\section*{The homotopy formula and the multipolar gauge: solution key}

\subsection*{Problem}

Let $U$ be an open region that is star-shaped about the origin: with each point $\mathbf r$ it contains the points $s\mathbf r$, $0\le s\le 1$. In SI units, let the fields $\mathbf E$ and $\mathbf B$ be smooth on $U$ and obey
\begin{equation}\label{maxwell}
\nabla\cdot\mathbf B=0,\qquad \nabla\times\mathbf E=-\partial_t\mathbf B .
\end{equation}
Show by two independent methods that
\begin{equation}\label{result}
\mathbf A(\mathbf r)=\int_0^1 s\,\mathbf B(s\mathbf r)\times\mathbf r\,ds,\qquad
\phi(\mathbf r)=-\mathbf r\cdot\int_0^1\mathbf E(s\mathbf r)\,ds
\end{equation}
satisfy
\begin{equation}\label{potentials}
\mathbf B=\nabla\times\mathbf A,\qquad \mathbf E=-\nabla\phi-\partial_t\mathbf A ,
\end{equation}
and expand them about the origin. Obtain the multipole couplings, apply them to the vibrational lines of a model of H$_2$, and state what each route assumes.

\paragraph{Conventions.} The time argument is suppressed and repeated Cartesian indices are summed. A subscript $0$ on a field or its derivative denotes the value at the origin. The term of degree $n$ in the Taylor expansion of $\mathbf V$ is $\mathbf V^{(n)}$, so that $\mathbf V^{(n)}(s\mathbf r)=s^n\mathbf V^{(n)}(\mathbf r)$.

\subsection*{Route 1: the homotopy identity}

The maps $\mathbf r\mapsto s\mathbf r$ contract $U$ to the origin. For any smooth vector field $\mathbf V$ and scalar field $f$ define
\begin{equation}\label{operators}
\begin{aligned}
K_1\mathbf V&=\int_0^1\mathbf r\cdot\mathbf V(s\mathbf r)\,ds,\\
K_2\mathbf V&=\int_0^1 s\,\mathbf V(s\mathbf r)\times\mathbf r\,ds,\\
K_3f&=\mathbf r\int_0^1 s^2f(s\mathbf r)\,ds .
\end{aligned}
\end{equation}
The integrands are smooth, so derivatives may be taken under the integral signs.

\paragraph{One-forms.} The chain rule and the contraction of two Levi-Civita symbols give
\begin{equation}
\begin{aligned}
\partial_i\,[r_jV_j(s\mathbf r)]&=V_i+s\,r_j\,\partial_iV_j,\\
s\,[(\nabla\times\mathbf V)\times\mathbf r]_i&=s\,r_j\,(\partial_jV_i-\partial_iV_j),
\end{aligned}
\end{equation}
where the curl and the field components and derivatives on the right are evaluated at $s\mathbf r$. The sum of the two lines is $V_i+s\,r_j\partial_jV_i=d[sV_i(s\mathbf r)]/ds$. Integration from $s=0$ to $s=1$ yields
\begin{equation}\label{h1}
\nabla K_1\mathbf V+K_2(\nabla\times\mathbf V)=\mathbf V .
\end{equation}

\paragraph{Two-forms.} Since $\nabla\cdot\mathbf r=3$ and $(\mathbf W\cdot\nabla)\mathbf r=\mathbf W$, every smooth field $\mathbf W$ obeys
\begin{equation}
\nabla\times(\mathbf W\times\mathbf r)=2\mathbf W+(\mathbf r\cdot\nabla)\mathbf W-\mathbf r\,\nabla\cdot\mathbf W .
\end{equation}
Put $\mathbf W=\mathbf V(s\mathbf r)$. Then $(\mathbf r\cdot\nabla)\mathbf W=s\,d\mathbf W/ds$ and $\nabla\cdot\mathbf W=s\,(\nabla\cdot\mathbf V)(s\mathbf r)$, and multiplication by $s$ gives
\begin{equation}
\nabla\times[s\,\mathbf V(s\mathbf r)\times\mathbf r]
=\frac{d}{ds}\,[s^2\mathbf V(s\mathbf r)]-s^2\,\mathbf r\,(\nabla\cdot\mathbf V)(s\mathbf r).
\end{equation}
Integration over $s$ yields
\begin{equation}\label{h2}
\nabla\times K_2\mathbf V+K_3(\nabla\cdot\mathbf V)=\mathbf V .
\end{equation}
Equations \eqref{h1} and \eqref{h2} are the homotopy formula $dK+Kd=1$ for one-forms and two-forms. For a closed form the second term vanishes and $K$ supplies a primitive, which is the Poincar\'e lemma.

\paragraph{Potentials.} Equation \eqref{result} reads $\mathbf A=K_2\mathbf B$ and $\phi=-K_1\mathbf E$. With $\nabla\cdot\mathbf B=0$, equation \eqref{h2} gives $\nabla\times\mathbf A=\mathbf B$. With Faraday's law, equation \eqref{h1} gives
\begin{equation}
\mathbf E=\nabla K_1\mathbf E-K_2(\partial_t\mathbf B)=-\nabla\phi-\partial_t\mathbf A ,
\end{equation}
which completes the proof of \eqref{potentials}.

\paragraph{Expansion.} Insert the Taylor polynomials of the fields into \eqref{result}. The terms of degree $n$ carry the integrals of $s^n$ and $s^{n+1}$, so
\begin{equation}\label{terms}
\phi^{(n+1)}=-\frac{\mathbf r\cdot\mathbf E^{(n)}}{n+1},\qquad
\mathbf A^{(n+1)}=\frac{\mathbf B^{(n)}\times\mathbf r}{n+2}.
\end{equation}
A remainder $O(r^N)$ in the fields gives a remainder $O(r^{N+1})$ in the potentials.

\subsection*{Route 2: radial integration in spherical coordinates}

Use the right-handed coordinates $(r,\theta,\psi)$, with azimuth $\psi$, and seek smooth solutions of \eqref{potentials} subject to
\begin{equation}\label{gauge}
A_r=0,\qquad \phi(\mathbf 0,t)=0 .
\end{equation}
Absorb the scale factors $1$, $r$, $r\sin\theta$ into covariant components and flux densities:
\begin{equation}
\begin{gathered}
a_\theta=rA_\theta,\qquad a_\psi=r\sin\theta\,A_\psi,\\
e_r=E_r,\qquad e_\theta=rE_\theta,\qquad e_\psi=r\sin\theta\,E_\psi,\\
b^r=r^2\sin\theta\,B_r,\qquad b^\theta=r\sin\theta\,B_\theta,\qquad b^\psi=rB_\psi .
\end{gathered}
\end{equation}
Fields and potentials are bounded near the origin, so $a_\theta$, $a_\psi$, $e_\theta$, $e_\psi$ and $b^r$ vanish at $r=0$.

\paragraph{Vector potential.} With $A_r=0$, the three components of $\mathbf B=\nabla\times\mathbf A$ are
\begin{equation}\label{curl}
b^\psi=\partial_ra_\theta,\qquad b^\theta=-\partial_ra_\psi,\qquad
b^r=\partial_\theta a_\psi-\partial_\psi a_\theta .
\end{equation}
The first two are ordinary differential equations along a ray, and the values at $r=0$ fix their solutions:
\begin{equation}\label{rays}
a_\theta=\int_0^r b^\psi\,d\rho,\qquad a_\psi=-\int_0^r b^\theta\,d\rho .
\end{equation}
Here $\rho$ is the running radius at fixed angles. The condition $\nabla\cdot\mathbf B=0$ reads $\partial_rb^r+\partial_\theta b^\theta+\partial_\psi b^\psi=0$, and it ensures the third equation of \eqref{curl}:
\begin{equation}
\partial_\theta a_\psi-\partial_\psi a_\theta
=-\int_0^r(\partial_\theta b^\theta+\partial_\psi b^\psi)\,d\rho
=\int_0^r\partial_\rho b^r\,d\rho=b^r .
\end{equation}

\paragraph{Scalar potential.} The radial component of the electric equation in \eqref{potentials} is $e_r=-\partial_r\phi$, so
\begin{equation}\label{phiray}
\phi=-\int_0^r e_r\,d\rho .
\end{equation}
The angular components of Faraday's law are
\begin{equation}
\partial_re_\theta-\partial_\theta e_r=-\partial_tb^\psi,\qquad
\partial_\psi e_r-\partial_re_\psi=-\partial_tb^\theta .
\end{equation}
Differentiating \eqref{phiray} with respect to the angles and using \eqref{rays} gives
\begin{equation}
\begin{aligned}
-\partial_\theta\phi&=\int_0^r(\partial_\rho e_\theta+\partial_tb^\psi)\,d\rho=e_\theta+\partial_ta_\theta,\\
-\partial_\psi\phi&=\int_0^r(\partial_\rho e_\psi-\partial_tb^\theta)\,d\rho=e_\psi+\partial_ta_\psi .
\end{aligned}
\end{equation}
These are the two remaining components of \eqref{potentials}.

\paragraph{Vector form.} Substitute $\rho=sr$ in \eqref{rays}:
\begin{equation}
A_\theta=r\int_0^1 sB_\psi(s\mathbf r)\,ds,\qquad
A_\psi=-r\int_0^1 sB_\theta(s\mathbf r)\,ds .
\end{equation}
The unit vectors are constant along a ray, and $\mathbf B\times\mathbf r=r(B_\psi\hat{\boldsymbol\theta}-B_\theta\hat{\boldsymbol\psi})$, so this is the vector potential of \eqref{result}. The same substitution turns \eqref{phiray} into the scalar potential of \eqref{result}. Both are smooth on $U$, so \eqref{potentials} extends to the polar axis by continuity. No integration constant was left free: \eqref{result} is the unique smooth pair obeying \eqref{gauge}, the conditions of the multipolar gauge.

\paragraph{Expansion.} The three radial differential equations combine into
\begin{equation}
r\,\partial_r\phi=-\mathbf r\cdot\mathbf E,\qquad
(1+r\,\partial_r)\mathbf A=\mathbf B\times\mathbf r .
\end{equation}
By Euler's theorem, $r\,\partial_r$ multiplies a homogeneous term of degree $n+1$ by $n+1$. Equating terms of equal degree gives $(n+1)\phi^{(n+1)}=-\mathbf r\cdot\mathbf E^{(n)}$ and $(n+2)\mathbf A^{(n+1)}=\mathbf B^{(n)}\times\mathbf r$, which is \eqref{terms} again.

\subsection*{The multipole couplings}

Take nonrelativistic spinless particles in $U$, with charges $q_\alpha$, masses $m_\alpha$, canonical momenta $\mathbf p_\alpha$ and mutual Coulomb energy $V_C$. In prescribed external fields their Hamiltonian is
\begin{equation}
H=\sum_\alpha\left\{\frac{[\mathbf p_\alpha-q_\alpha\mathbf A(\mathbf r_\alpha)]^2}{2m_\alpha}+q_\alpha\phi(\mathbf r_\alpha)\right\}+V_C .
\end{equation}
From \eqref{terms}, retain $\phi$ through degree two and $\mathbf A$ through degree one:
\begin{equation}\label{truncation}
\phi=-\mathbf r\cdot\mathbf E_0-\tfrac12\,r_ir_j(\partial_iE_j)_0,\qquad
\mathbf A=\tfrac12\,\mathbf B_0\times\mathbf r .
\end{equation}
This $\mathbf A$ has zero divergence, so $\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p=\mathbf B_0\cdot(\mathbf r\times\mathbf p)$. With $H_{\mathrm{free}}$ the Hamiltonian without external fields, expanding the square gives
\begin{equation}\label{multipole}
H=H_{\mathrm{free}}-\mathbf d\cdot\mathbf E_0-\tfrac12\,Q_{ij}(\partial_iE_j)_0-\mathbf M\cdot\mathbf B_0
+\sum_\alpha\frac{q_\alpha^2}{8m_\alpha}\,|\mathbf B_0\times\mathbf r_\alpha|^2 ,
\end{equation}
where
\begin{equation}
\mathbf d=\sum_\alpha q_\alpha\mathbf r_\alpha,\qquad
Q_{ij}=\sum_\alpha q_\alpha r_{\alpha i}r_{\alpha j},\qquad
\mathbf M=\sum_\alpha\frac{q_\alpha}{2m_\alpha}\,\mathbf r_\alpha\times\mathbf p_\alpha .
\end{equation}
The four couplings are, in order, the electric dipole, electric quadrupole, magnetic dipole and diamagnetic terms. Their coefficients are gauge-invariant fields and field gradients.

For any other smooth potentials $(\mathbf A',\phi')$ of the same fields, set
\begin{equation}
\chi=K_1\mathbf A'-\int_0^t\phi'(\mathbf 0,t')\,dt' .
\end{equation}
Since $\partial_r\chi=A'_r$, the pair $(\mathbf A'-\nabla\chi,\ \phi'+\partial_t\chi)$ obeys \eqref{gauge}, and by uniqueness it equals \eqref{result}. Every starting gauge therefore leads to \eqref{multipole}, with the wave function multiplied by $\exp[-i\sum_\alpha q_\alpha\chi(\mathbf r_\alpha)/\hbar]$.

\subsection*{Quadrupole lines of a model of H$_2$}

Let two equal nuclei lie a distance $R$ apart along the unit vector $\mathbf u$, with their midpoint fixed at the origin. Assume that the electrons follow a nondegenerate state adiabatically. The charge density is then invariant under inversion and under rotations about $\mathbf u$, so the electronic averages are
\begin{equation}
\mathbf d=\mathbf 0,\qquad Q_{ij}=Q_\perp(R)\,\delta_{ij}+\Theta(R)\,u_iu_j .
\end{equation}
Because $\mathbf d$ vanishes at every $R$, the model has no electric dipole vibrational lines.

Apply the wave $\mathbf E=\mathcal E\,\hat{\mathbf x}\cos(kz-\omega t)$, $\mathbf B=\hat{\mathbf z}\times\mathbf E/c$, with $\omega=ck$. Equation \eqref{result} gives
\begin{equation}
\phi=-\mathcal E x\,\frac{\sin(kz-\omega t)+\sin\omega t}{kz}
=-\mathcal E x\left[\cos\omega t+\tfrac12\,kz\sin\omega t+O(k^2z^2)\right],
\end{equation}
so the quadrupole coupling is
\begin{equation}\label{HQ}
H_Q=-\tfrac12\,k\,\mathcal E\,\Theta(R)\,u_xu_z\sin\omega t .
\end{equation}
The product $u_xu_z$ is a spherical harmonic of degree two. The triangle and parity rules then allow $J'-J=0,\pm2$ for the rotational quantum number, with $0\to0$ excluded.

The full potential leaves the constant dipole value at $kz=0$ along a tangent whose slope is the quadrupole term. The figure shows $-\phi/(\mathcal E x)$ for this wave at the fixed phase $\omega t=\pi/4$, together with its expansion through the dipole and through the quadrupole term. The full curve bends away from the tangent as $kz$ approaches 1, so the truncation \eqref{truncation} requires a molecule much smaller than $1/k$.

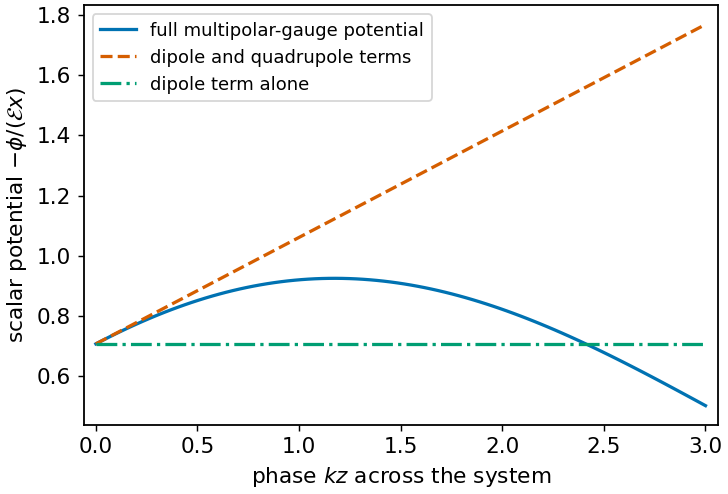

Describe the nuclei by a rigid rotor of length $R_e$ and a harmonic oscillator of reduced mass $\mu$ and frequency $\omega_v=2\pi c\tilde\nu_v$, and take $\Theta=\Theta_e+\Theta'(R-R_e)$. The vibrational transition $0\to1$ has the matrix element $\Theta'\ell$, with $\ell=\sqrt{\hbar/(2\mu\omega_v)}$, and its lines lie at the wavenumbers
\begin{equation}
\tilde\nu=\tilde\nu_v+\tilde B\,[J'(J'+1)-J(J+1)],\qquad
\tilde B=\frac{\hbar}{4\pi c\mu R_e^2}.
\end{equation}
For the line $J=0\to J'=2$, the vector operator $\mathbf M$ has no matrix element, by the triangle rule. The diamagnetic term is quadratic in $\mathcal E$, so to first order in $\mathcal E$ the coupling in \eqref{multipole} for this line is $H_Q$. It connects the angular state $1/\sqrt{4\pi}$ to the normalised state $\sqrt{15/(4\pi)}\,u_xu_z$. Since $u_x^2u_z^2$ integrates to $4\pi/15$ over the unit sphere, the angular matrix element is $1/\sqrt{15}$, and
\begin{equation}
\langle f|H_Q|i\rangle=-\hbar\Omega\sin\omega t,\qquad
\Omega=\frac{k\,\mathcal E\,\Theta'\ell}{2\sqrt{15}\,\hbar}.
\end{equation}

Take atomic masses of 1.008 amu, with $\mu$ half of this. Assume the model parameters $R_e=$ 0.75 \AA, $\tilde\nu_v=$ 4000 cm$^{-1}$ and $\Theta'=$ 1 $ea_0$, where $e$ is the elementary charge and $a_0$ the Bohr radius. Then $\tilde B=$ 59.5 cm$^{-1}$ and $\ell=$ 9.14 pm. The model's lines $2\to0$, $1\to1$ and $0\to2$ lie at 3643, 4000 and 4357 cm$^{-1}$. At resonance with the last line, an amplitude $\mathcal E=$ 100 kV/cm gives the model a Rabi frequency $\Omega/2\pi=$ 414 kHz.

\subsection*{What each route assumes}

\paragraph{Both routes} use \eqref{maxwell} and require the segment from the origin to each point to lie in $U$. Neither uses the Maxwell equations with sources. Equation \eqref{multipole} adds the premises of nonrelativistic spinless particles, prescribed fields and the truncation \eqref{truncation}.

\paragraph{Route 1} takes the operators \eqref{operators} as given and works in Cartesian components. It needs continuous first derivatives, and it needs $s\mathbf E(s\mathbf r)$ and $s^2\mathbf B(s\mathbf r)$ to vanish as $s\to0$. It imposes no gauge condition: \eqref{gauge} follows from \eqref{result}. It proves existence, and its identities \eqref{h1} and \eqref{h2} hold for forms that are not closed as well.

\paragraph{Route 2} takes the gauge conditions \eqref{gauge} and the spherical forms of divergence and curl as given, and it constructs the integrals. It needs boundedness at the origin to fix the integration constants, and continuity to cover the polar axis. The radial equations prove uniqueness, and the check of the other three components proves existence.

\paragraph{The premise at the origin} cannot be dropped. The field $\mathbf B=g\,\mathbf r/r^3$, with constant $g\ne0$, has zero divergence for $r>0$, yet its flux through a sphere about the origin is $4\pi g$. By Stokes's theorem it has no smooth vector potential on the punctured space. In Route 1 the lower boundary term survives, because $s^2\mathbf B(s\mathbf r)=\mathbf B(\mathbf r)$. In Route 2 the same term appears as $b^r=g\sin\theta$, which does not vanish as $r\to0$.